# Reading focus from the lateral shift of a two-order phase grating

A phase-grating focus monitor is a mask grating that sends two diffraction orders to the wafer: the axial zero order and one first order. Their fringes move sideways when the wafer moves along the optical axis, so a position measurement gives the defocus. The width of the printed stripes gives the dose.

## Premises and conventions

- **Coordinates.** All lengths are at wafer scale, and the mask is described in the orientation of its image. The coordinate $x$ runs across the lines, whose pitch is $p$. The coordinate $z$ runs along the optical axis in the direction of the light, with $z=0$ in the image plane.
- **Defocus.** The defocus is the $z$ coordinate of the wafer surface. It is positive when the wafer lies too far from the lens.
- **Light.** The vacuum wavelength is $\lambda$, and the medium between lens and wafer has the real index $n$. We write $k=2\pi n/\lambda$ and $K=2\pi/p$, with the time factor $e^{-i\omega t}$.
- **Mask.** The mask is a thin, infinite grating with amplitude transmission $t(x)$. It is lit by one monochromatic plane wave along the axis, polarised along the lines, so the fields of all orders are parallel and add as scalars.
- **Lens.** The lens has no aberrations and a numerical aperture $\mathrm{NA}<n$. It passes with unchanged amplitude each order whose angle to the axis satisfies $n|\sin\theta_m|<\mathrm{NA}$, and blocks the rest.
- **Resist.** The intensity $I$ is measured relative to that behind a clear mask, and the dose $E$ is the dose a clear mask would deliver. Unless a film stack is specified, the resist is a thin, non-reflecting layer that clears wherever $EI$ exceeds a threshold $E_{\mathrm{th}}$.

## Problem 1. Remove one first order

Within the period $|x|<p/2$, let $t=1$ for $-p/4<x<0$, let $t=i$ for $0<x<p/4$, and let $t=0$ elsewhere. These are two adjacent slits with a phase step of $\pi/2$ between them. Find the coefficients in $t(x)=\sum_m c_m e^{imKx}$ and show that one first order vanishes.

**Solution.** The coefficients are

$$c_m=\frac1p\int_{-p/2}^{p/2}t(x)\,e^{-imKx}\,dx .$$

For $m\neq0$, a clear slit of width $p/4$ centred at $x_c$ contributes $e^{-imKx_c}\sin(\pi m/4)/(\pi m)$. The two centres are $-p/8$ and $+p/8$, so

$$c_m=\frac{\sin(\pi m/4)}{\pi m}\left(e^{i\pi m/4}+i\,e^{-i\pi m/4}\right)=2e^{i\pi/4}\,\frac{\sin(\pi m/4)}{\pi m}\cos\frac{\pi(m-1)}{4}.$$

The coefficient $c_0$ is the mean of $t$. The lowest orders are therefore

$$c_0=\frac{1+i}{4},\qquad c_{1}=\frac{1+i}{\pi},\qquad c_{-1}=0,\qquad c_{\pm2}=\pm\frac{1+i}{2\pi}. \tag{1}$$

The second slit's contribution equals the first multiplied by $e^{i(1-m)\pi/2}$. The two add for $m=1$ and cancel for $m=-1$.

## Problem 2. Select two orders

Find the direction of each order, and the apertures for which the orders $0$ and $+1$ alone reach the wafer.

**Solution.** Order $m$ is a plane wave with transverse wavenumber $mK$ and total wavenumber $k$, so $\sin\theta_m=mK/k$. We write $\theta$ for the angle of the first order:

$$\sin\theta=\frac{K}{k}=\frac{\lambda}{np}. \tag{2}$$

The lens passes order $m$ if $|m|\lambda/p<\mathrm{NA}$. Order $-1$ is absent by (1), but the second orders are present and have to be blocked. The first order passes and all orders with $|m|\ge2$ are blocked when

$$\frac{\lambda}{p}<\mathrm{NA}<\frac{2\lambda}{p}. \tag{3}$$

## Problem 3. Find the fringe shift

Under condition (3), find the intensity at defocus $z$ and the position of its maxima.

**Solution.** The field is the sum of two plane waves,

$$U(x,z)=c_0\,e^{ikz}+c_1\,e^{ik(x\sin\theta+z\cos\theta)} .$$

By (1), $c_0$ and $c_1$ have the same phase. With $k\sin\theta=K$, the intensity $I=|U|^2$ becomes

$$I=\bar I\left\{1+V\cos\left[Kx-k(1-\cos\theta)z\right]\right\},$$

where the mean intensity and the fringe visibility are

$$\bar I=|c_0|^2+|c_1|^2=\frac18+\frac{2}{\pi^2},\qquad V=\frac{2|c_0||c_1|}{\bar I}=\frac{8\pi}{\pi^2+16}.$$

The argument of the cosine can be written as $K(x-x_0)$, with $x_0=z(1-\cos\theta)/\sin\theta$. The identities $1-\cos\theta=2\sin^2(\theta/2)$ and $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ then give

$$I=\bar I\left[1+V\cos K(x-x_0)\right],\qquad \boxed{x_0=z\tan\frac{\theta}{2}} \tag{4}$$

The maxima lie at $x_0$ plus whole multiples of $p$. Defocus shifts the image by the magnitude $|z|\tan(\theta/2)$ and leaves $\bar I$ and $V$ unchanged. In the $x$–$z$ plane the bright fringes run along the bisector of the two wave directions.

No expansion in $z$ or $\theta$ was used. By (2), the slope is

$$T\equiv\tan\frac{\theta}{2}=\frac{\sin\theta}{1+\cos\theta}=\frac{\lambda}{np+\sqrt{n^2p^2-\lambda^2}}. \tag{5}$$

Its small-angle form is $\lambda/(2np)=\tfrac12\sin\theta$, which equals $T\cos^2(\theta/2)$.

## Problem 4. Separate focus from dose

Find the edges, centre and width of a cleared stripe. Which of centre and width depends on the dose, and which on the defocus?

**Solution.** By (4), the resist clears where

$$\cos K(x-x_0)>C,\qquad C=\frac1V\left(\frac{E_{\mathrm{th}}}{E\bar I}-1\right).$$

Separate stripes form if $|C|<1$, that is, for

$$\frac{E_{\mathrm{th}}}{\bar I(1+V)}<E<\frac{E_{\mathrm{th}}}{\bar I(1-V)}. \tag{6}$$

The edges and the width are then

$$x_\pm=x_0\pm\frac{p}{2\pi}\arccos C,\qquad w=x_+-x_-=\frac p\pi\arccos C. \tag{7}$$

A change of dose moves the two edges by equal and opposite amounts. The centre $(x_++x_-)/2=z\tan(\theta/2)$ is therefore independent of dose throughout the range (6).

The quantity $C$ does not contain $z$, so the width is independent of defocus. Solving (7) for the dose gives

$$E=\frac{E_{\mathrm{th}}}{\bar I\left[1+V\cos(\pi w/p)\right]}. \tag{8}$$

## Problem 5. Add a film stack

Let the resist be part of a stack of flat, isotropic films with a linear optical response that does not change during exposure. Assume that reflected light does not return to the wafer. Does the slope $T$ now contain the index of the resist?

**Solution.** A laterally uniform stack conserves the transverse wavenumber of each order. At depth $d$ below the surface it multiplies the incident amplitude of order $m$ by a complex factor $g_m(d)$. This factor depends on the stack and on the angle of incidence, and moving the wafer along the axis changes neither.

Repeating Problem 3 with $c_m g_m(d)$ in place of $c_m$, for nonzero $g_0$ and $g_1$, gives a mean intensity and a visibility that depend on $d$ but not on $z$. The maxima lie at

$$x_0(d)=z\tan\frac\theta2+x_s(d),\qquad x_s(d)=-\frac{\arg g_1(d)-\arg g_0(d)}{K}. \tag{9}$$

The stack adds an offset $x_s$. The slope keeps the angle $\theta$ in the medium above the wafer, so it contains $n$ and not the resist index.

Defocus translates the image by the same amount at every depth. Any development process that treats all lateral positions alike thus yields, at a fixed dose, the same profile translated by $zT$. The displacement between two focus settings is the same at every dose that prints a pattern. In a thick resist $x_s$ can vary with depth, so the position of the profile at $z=0$ has to be calibrated at the dose in use.

## Problem 6. Cancel the placement error

A placement error $\delta$ of the whole exposure adds to $x_0$, and a single grating cannot distinguish it from defocus. Print grating A, with transmission $t(x)$, together with its mirror image B, with transmission $t(-x)$. Treat each as infinite, with the same $z$ and $\delta$. Find $z$ from their relative shift, and the range in which the answer is unique.

**Solution.** Mirroring exchanges $c_m$ and $c_{-m}$, so B forms its image from the orders $0$ and $-1$. Isotropic films respond equally to the angles $\theta$ and $-\theta$, so both terms of (9) change sign. Measured from each grating's own design origin, the stripe centres in a thin resist layer are

$$x_A=\delta+(zT+x_s),\qquad x_B=\delta-(zT+x_s).$$

The relative shift $s=x_A-x_B=2(zT+x_s)$ is free of $\delta$ but retains the stack offset. For the non-reflecting layer, $x_s=0$, and

$$z=\frac{s}{2T},\qquad \sigma_z=\frac{\sigma_s}{2T}, \tag{10}$$

where $\sigma_s$ is the standard uncertainty of $s$ and $\sigma_z$ the resulting uncertainty of $z$.

The stripes of a grating are identical, so $s$ is known modulo $p$. Choosing $|s|<p/2$ gives the true defocus provided that

$$|z|<z_{\max}=\frac{p}{4T}. \tag{11}$$

## Problem 7. Apply it at 248 nm in air

A grating of pitch 500 nm is exposed at 248 nm in air. The model has an assumed index $n$ = 1, an assumed numerical aperture of 0.6, and a thin, non-reflecting resist with an assumed threshold of 10 mJ/cm².

(a) Check the two-order condition and find the slope and the unique range.

(b) Find the stripe of grating A at a defocus of 100 nm, with $\delta=0$, for doses of 20, 30 and 40 mJ/cm².

(c) In an example reading within the unique range, a mirror pair shows $s$ = 42 nm with a standard uncertainty of 1 nm, and a stripe width of 260 nm. Find the corrections that restore best focus and a target dose of 30 mJ/cm².

**Solution.**

(a) Condition (3) requires a numerical aperture between 0.496 and 0.992, which the assumed value satisfies. Equation (2) gives $\sin\theta$ = 0.496, so $\theta$ = 29.74°. Equation (5) gives

$T=\tan(\theta/2)$ = 0.2655.

A defocus of 100 nm thus shifts one grating by 26.5 nm and produces a relative shift of 53.1 nm in the pair. By (11), the reading is unique for $|z|$ below 471 nm.

(b) The image has $\bar I$ = 0.328 and $V$ = 0.972. By (6), the model resist prints stripes for doses between 15.5 and 1070 mJ/cm², a range that contains all three doses. Equation (7) gives:

| Dose (mJ/cm²) | Left edge (nm) | Right edge (nm) | Width (nm) | Centre (nm) |
|---|---|---|---|---|
| 20 | -52.9 | 106.0 | 158.9 | 26.5 |
| 30 | -97.0 | 150.1 | 247.2 | 26.5 |
| 40 | -118.1 | 171.2 | 289.2 | 26.5 |

The stripe widens with dose while its centre stays fixed.

The edges in the table are the points where the intensity (4) crosses the level $E_{\mathrm{th}}/E$, as the plot shows for one period of grating A at a defocus of 100 nm, with the image at best focus for comparison. Defocus moves the fringe sideways by 26.5 nm without changing its shape. Raising the dose from 20 to 40 mJ/cm² lowers the level from 0.50 to 0.25, so the two crossings move apart symmetrically about the maximum.

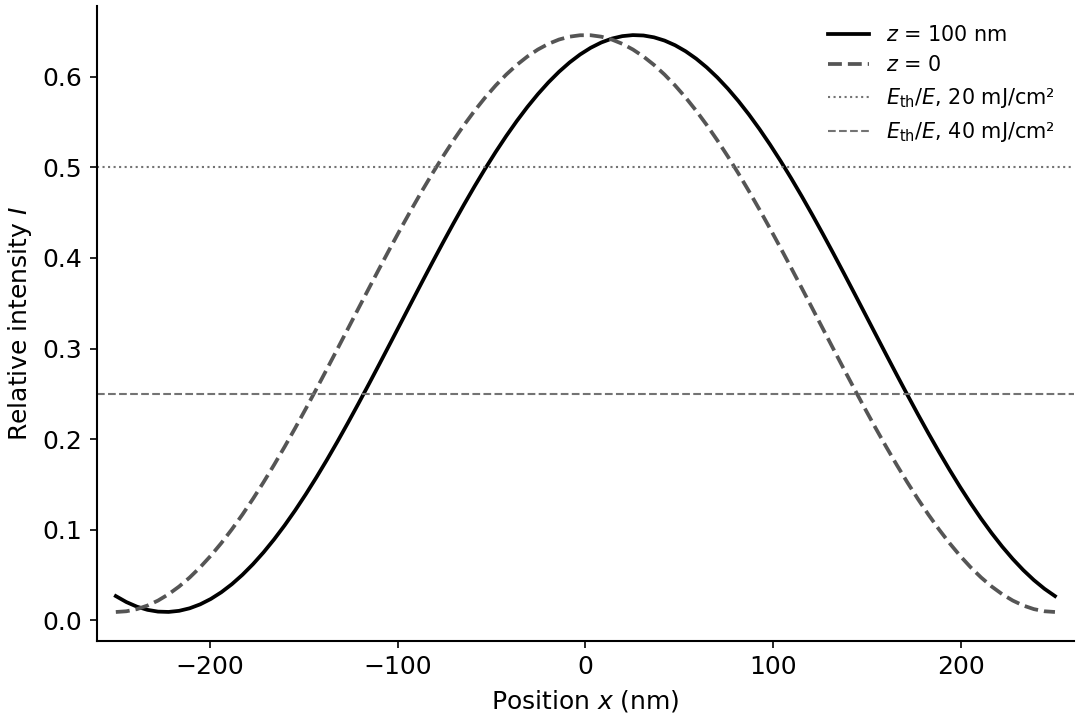

(c) Equation (10) gives $z$ = 79.1 nm with $\sigma_z$ = 1.9 nm. Using the small-angle slope in place of $T$ would overstate this defocus by the factor $1/\cos^2(\theta/2)$ = 1.07. Equation (8) gives a delivered dose of 32.5 mJ/cm² for the model resist, above the target.

The defocus is positive, so the wafer has to move 79.1 nm toward the lens, and the dose setting has to be multiplied by 0.923. By Problem 4, the focus correction leaves the monitor's stripe width unchanged and the dose correction leaves its relative shift unchanged, so both can be applied in one step.